# A small hot source on a die with an isothermal base

**Student:** I have a model silicon-carbide device. The die is 100 µm thick and sits on a cold metal base. The source is a disc of radius 5 µm on the top face. Why can't I call the die a half-space and stop there?

**Lecturer:** Because the base pulls the source temperature down by an amount we can calculate. Fix the conventions first. The top face is $z=0$, the base is $z=t$, and $r$ is the distance along the top face from the source. $T$ is the temperature rise above the base, so $T=0$ at $z=t$. Power $Q$ enters through the source, and the rest of the top face passes no heat. The die is laterally unbounded in the model, with a uniform, isotropic and temperature-independent conductivity $k$. The state is steady, and $T\to0$ far to the side.

For a point source, the claim on the top face is

$$T(r)=\frac{Q}{2\pi k}\left[\frac1r+2\sum_{n\ge1}\frac{(-1)^n}{\sqrt{r^2+(2nt)^2}}\right].$$

For a source of radius $a$ with $a/t\to0$, the thermal resistance (source temperature rise divided by $Q$) is its half-space value minus

$$\Delta R=\frac{\ln 2}{2\pi k t}.$$

## First derivation: reflections

**Student:** Start with the $1/r$. Why $2\pi$ and not $4\pi$?

**Lecturer:** All the heat leaves through a hemisphere. With $T=Q/(2\pi k\rho)$ at distance $\rho$ from the source, the flux density is $Q/(2\pi\rho^2)$. Multiplied by the hemisphere's area $2\pi\rho^2$, it gives $Q$. This field is even in $z$, so no heat crosses the top face away from the source.

It is not zero on the base, though. Reflect the source in the plane $z=t$ with opposite sign, which puts a sink at $z=2t$. That upsets the top face, so reflect the sink in $z=0$ with the same sign, which puts another at $z=-2t$. Continuing, we get images at $z=2nt$ with sign $(-1)^n$ for every integer $n$.

**Student:** "Continuing" worries me. You repair one face and break the other, forever. Why should that settle down?

**Lecturer:** Stop after $N$ images on each side and look at what is left:

$$S_N(r,z)=\sum_{n=-N}^{N}\frac{(-1)^n}{\sqrt{r^2+(z-2nt)^2}}.$$

This is even in $z$, so the top face is right for each $N$. On the base, image $n$ and image $1-n$ are equally far away and have opposite signs. They cancel in pairs, and the image $n=-N$ has no partner. Hence

$$S_N(r,t)=\frac{(-1)^N}{\sqrt{r^2+(2N+1)^2t^2}},\qquad |S_N(r,t)|\le\frac{1}{(2N+1)t}.$$

The error on the base tends to zero uniformly in $r$.

**Student:** On the base, yes. I care about the top.

**Lecturer:** Take $M>N$. In $S_M-S_N$ the real source cancels, and the remaining images lie outside $|z|\le t$. The difference therefore satisfies Laplace's equation in that doubled slab, and it vanishes far to the side. By the maximum principle its magnitude inside is at most its largest magnitude on $z=\pm t$, so

$$|S_M-S_N|\le\frac{1}{(2N+1)t}+\frac{1}{(2M+1)t}.$$

The partial sums converge uniformly once the term $n=0$ is set aside. The limit vanishes on the base, is even in $z$, vanishes far to the side, and has the singularity that delivers $Q$. Two such solutions differ by a regular function that is zero on $z=\pm t$ and far to the side. The maximum principle makes that difference zero, so the limit is the temperature field:

$$T(r,z)=\frac{Q}{2\pi k}\lim_{N\to\infty}S_N(r,z).$$

At $z=0$ the images $n$ and $-n$ are equally distant. That produces the factor 2 and the stated series.

**Student:** Now put me on the source itself. The first term blows up.

**Lecturer:** The first term is the half-space field, so subtract it. What remains is regular, and uniform convergence lets us take $r\to0$ term by term:

$$2\sum_{n\ge1}\frac{(-1)^n}{2nt}=-\frac1t\sum_{n\ge1}\frac{(-1)^{n+1}}{n}=-\frac{\ln2}{t}.$$

**Student:** Why not keep the nearest pair of sinks and drop the rest? That gives $1/t$, which is simpler.

**Lecturer:** Look at the base for $N=1$. The leftover there is $-1/\sqrt{r^2+9t^2}$, which is negative. You have cooled the base below its prescribed temperature, and the source comes out too cold with it. Successive partial sums of the reduction, in units of $1/t$, are $1$, $1/2$, $5/6$, $7/12$. They close in on $\ln2=0.693$ from both sides, because the terms alternate and shrink.

**Student:** I also remember that such a series can be rearranged to give something else. Suppose I add two pairs of sinks for each pair of sources. Nature can't care about my bookkeeping.

**Lecturer:** The boundary condition settles it. Your order gives

$$1+\frac13-\frac12+\frac15+\frac17-\frac14+\dots=\frac32\ln2 .$$

After $m$ rounds you have included sinks at odd $|n|$ up to $4m-1$, but sources at even $|n|$ up to $2m$. Compared with $S_{2m}$ you have extra sinks at odd $|n|$ between $2m$ and $4m$. At any fixed point their contribution tends to

$$-\frac1t\sum_{\substack{n\ \text{odd}\\2m<n<4m}}\frac1n\;\longrightarrow\;-\frac{\ln2}{2t}.$$

So at each fixed point of the base your bracket tends to $-\ln2/(2t)$ instead of zero. You have solved the problem with a colder base. The symmetric order is the one whose base error we proved to vanish.

**Student:** My source is a disc, not a point.

**Lecturer:** The problem is linear, so add up points. Two points of the top face a distance $\rho$ apart are coupled by $1/(2\pi k\rho)-C(\rho)$, where

$$C(\rho)=\frac{1}{\pi k}\sum_{n\ge1}\frac{(-1)^{n+1}}{\sqrt{\rho^2+(2nt)^2}},\qquad C(0)=\frac{\ln2}{2\pi kt}.$$

Inside the disc $\rho\le2a$. Since $C$ is continuous and depends on distance through $\rho/t$ apart from a prefactor $1/(kt)$, each $C(\rho)$ tends to $C(0)$ in the sense $C(\rho)/C(0)\to1$ when $a/t\to0$. Every point of the source is then cooled by $Q\,C(0)$ to leading order. The reduction is the same for the peak and for the mean temperature, and it is $\Delta R=\ln2/(2\pi kt)$.

## Second derivation: a Hankel transform

**Student:** I would trust this more if it came out without imaginary sinks.

**Lecturer:** Then forget the images and begin with the disc. Let its flux density be uniform, $q=Q/(\pi a^2)$ for $r<a$ and zero outside. Define the transform by

$$\tilde f(\lambda)=\int_0^\infty f(r)J_0(\lambda r)\,r\,dr,\qquad f(r)=\int_0^\infty\tilde f(\lambda)J_0(\lambda r)\,\lambda\,d\lambda .$$

Laplace's equation becomes $\partial_z^2\tilde T=\lambda^2\tilde T$. The conditions are $\tilde T=0$ at $z=t$ and $-k\,\partial_z\tilde T=\tilde q$ at $z=0$. The solution is

$$\tilde T(\lambda,z)=\frac{\tilde q(\lambda)}{k\lambda}\,\frac{\sinh\lambda(t-z)}{\cosh\lambda t}.$$

For the disc,

$$\tilde q=\frac{Q}{\pi a^2}\int_0^aJ_0(\lambda r)\,r\,dr=\frac{Q}{2\pi}F(\lambda a),\qquad F(x)=\frac{2J_1(x)}{x}.$$

Inverting the transform gives

$$T(r,z)=\frac{Q}{2\pi k}\int_0^\infty F(\lambda a)\,J_0(\lambda r)\,\frac{\sinh\lambda(t-z)}{\cosh\lambda t}\,d\lambda .$$

**Student:** Does all the heat reach the base here? With the sinks I was never sure.

**Lecturer:** The transform of the flux density at the base is $-k\,\partial_z\tilde T=\tilde q/\cosh\lambda t$. At $\lambda=0$ the transform is the total flux divided by $2\pi$, and $\cosh0=1$. What enters at the top leaves at the base.

Now average the top temperature over the disc. The average of $J_0(\lambda r)$ is

$$\frac{2}{a^2}\int_0^aJ_0(\lambda r)\,r\,dr=F(\lambda a),$$

so the mean resistance is

$$R=\frac{1}{2\pi k}\int_0^\infty F(\lambda a)^2\tanh(\lambda t)\,d\lambda .$$

**Student:** And the half-space?

**Lecturer:** Let $t\to\infty$, so that $\tanh\lambda t\to1$. With $\int_0^\infty J_1(x)^2x^{-2}dx=4/(3\pi)$ we get

$$R_\infty=\frac{8}{3\pi^2ka}.$$

The reduction is the difference of the two integrals. Because $1-\tanh\lambda t=2/(e^{2\lambda t}+1)$,

$$R_\infty-R=\frac{1}{2\pi k}\int_0^\infty\frac{2F(\lambda a)^2}{e^{2\lambda t}+1}\,d\lambda .$$

$F$ is an average of $J_0$, and $|J_0|\le1$, so $F^2\le1$. As $a\to0$ at fixed $t$, $F\to1$. The integrand is bounded by $2e^{-2\lambda t}$, so dominated convergence applies. Putting $u=2\lambda t$,

$$R_\infty-R\;\longrightarrow\;\frac{1}{2\pi kt}\int_0^\infty\frac{du}{e^u+1}=\frac{\ln2}{2\pi kt}.$$

No alternating sum was needed.

**Student:** That is the resistance. You also promised me the whole temperature profile.

**Lecturer:** Separate the half-space part at depth $z$:

$$\frac{\sinh\lambda(t-z)}{\cosh\lambda t}=e^{-\lambda z}-\frac{2\cosh\lambda z}{e^{2\lambda t}+1}.$$

Let $a\to0$ at $z>0$, so $F\to1$. The Lipschitz integral, for $c>0$, is

$$\int_0^\infty J_0(\lambda r)e^{-c\lambda}\,d\lambda=\frac{1}{\sqrt{r^2+c^2}}.$$

With $c=z$, the first part gives $1/\sqrt{r^2+z^2}$, which becomes $1/r$ as $z\to0$ at fixed $r>0$. The second part has a regular limit at $z=0$. Therefore

$$T(r)=\frac{Q}{2\pi k}\left[\frac1r-\int_0^\infty\frac{2J_0(\lambda r)}{e^{2\lambda t}+1}\,d\lambda\right].$$

Expand

$$\frac{1}{e^{2\lambda t}+1}=\sum_{n\ge1}(-1)^{n+1}e^{-2n\lambda t}$$

and use the Lipschitz integral with $c=2nt$. After $N$ terms, the magnitude of the remainder is at most $e^{-2(N+1)\lambda t}$. Its contribution to the bracket is at most $1/[(N+1)t]$, which tends to zero. The series you started with appears, in its symmetric order.

## How small is small?

**Student:** "Much smaller than $t$" is a phrase, not a number.

**Lecturer:** We can bound the error. From $J_0(x)=\frac1\pi\int_0^\pi\cos(x\sin\theta)\,d\theta$ and $\cos u\ge1-u^2/2$ we have $J_0(x)\ge1-x^2/4$. Averaging over the disc, where the mean of $r^2$ is $a^2/2$, gives $F(x)\ge1-x^2/8$. It follows that $F^2\ge1-x^2/4$. If $x^2\le8$, square the previous bound. If $x^2>8$, the right-hand side is negative. Using

$$\int_0^\infty\frac{\lambda^2\,d\lambda}{e^{2\lambda t}+1}=\frac{3\zeta(3)}{16t^3},$$

we obtain

$$\frac{1}{2\pi kt}\left[\ln2-\frac{3\zeta(3)}{32}\frac{a^2}{t^2}\right]\le R_\infty-R\le\frac{\ln2}{2\pi kt}.$$

**Student:** Then put in my die.

**Lecturer:** Take an assumed conductivity of 400 W/(m K) and a power of 0.5 W. The temperatures below belong to this model. The half-space peak comes from adding point sources around the centre:

$$\int_0^a\frac{Q}{\pi a^2}\,\frac{2\pi r\,dr}{2\pi kr}=\frac{Q}{\pi ka}.$$

| Quantity | Half-space | With the base, leading correction |
|---|---:|---:|
| Mean resistance (K/W) | 135.1 | 132.3 |
| Mean temperature rise (K) | 67.5 | 66.2 |
| Peak temperature rise (K) | 79.6 | 78.2 |

The reduction is 2.76 K/W. By the bound, the leading formula overstates the mean reduction by at most 0.041 percent of the formula's value.

**Student:** So a thinner die is cooler, but this correction hardly touches my hot spot?

**Lecturer:** For this disc the correction is 2.0 percent of the half-space mean resistance. Thinning does lower the resistance, since $\tanh\lambda t$ increases with $t$ at every $\lambda>0$. In the limit $a/t\to0$, the relative correction is

$$\frac{\Delta R}{R_\infty}=\frac{3\pi\ln2}{16}\,\frac at .$$

**Student:** Can I subtract the same constant at a neighbouring device, say at $r=t$?

**Lecturer:** No. The constant was the limit $r\to0$. For a point source, the bracket times $t$ at $r=t$ is 0.401, whereas subtracting $\ln2$ would give 0.307. In this model the neighbour's rise is 0.797 K, compared with 1.99 K in a half-space. Use the series there.

The point-source series is compared with the half-space field, and with that field less the constant $Q\,\Delta R$, along the top face of the die. The power is 0.5 W, the conductivity 400 W/(m K) and the thickness 100 µm. Near the source the series follows the half-space field less the constant, but farther out that shifted curve falls below zero while the series stays positive.

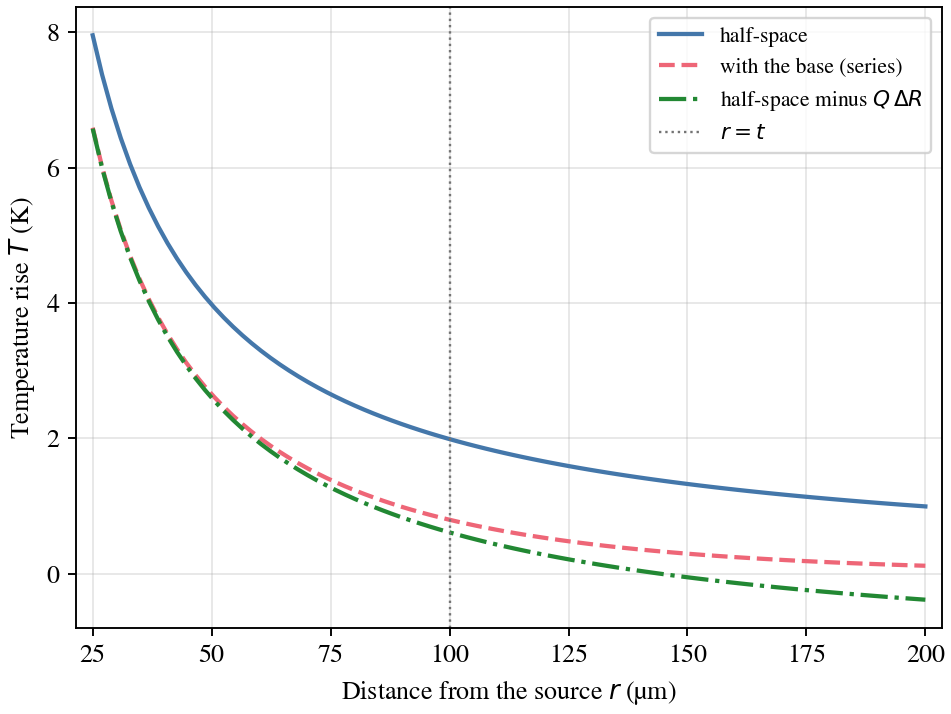

## What each route assumes

**Student:** Which of the two arguments carries fewer conditions?

**Lecturer:** They share the physical model:

- steady conduction with uniform, isotropic, temperature-independent $k$;
- two parallel plane faces, $z=0$ and $z=t$;
- a laterally unbounded die, with $T\to0$ far to the side;
- a base at one fixed temperature, with no interface resistance;
- heat entering at the top face, which is insulated outside the source.

The **reflection route** uses the maximum principle to justify the infinite sum and its order. The source may have any shape and any prescribed, non-negative flux pattern, provided its diameter is much smaller than $t$.

The **transform route**, as written, needs a circular source with uniform flux. It uses the Hankel inversion theorem and dominated convergence. In return it gives the mean resistance as an integral for any ratio $a/t$, and it supplies the error bound. The logarithm comes from an integral in one route and from an alternating sum in the other.

**Student:** And if the metal base warms up under the device?

**Lecturer:** If it warms unevenly, $T=0$ no longer holds all over $z=t$. The pairwise cancellation in the first route and the choice of $\sinh\lambda(t-z)$ in the second both lose their premise. You would have to solve again with the new condition at the base.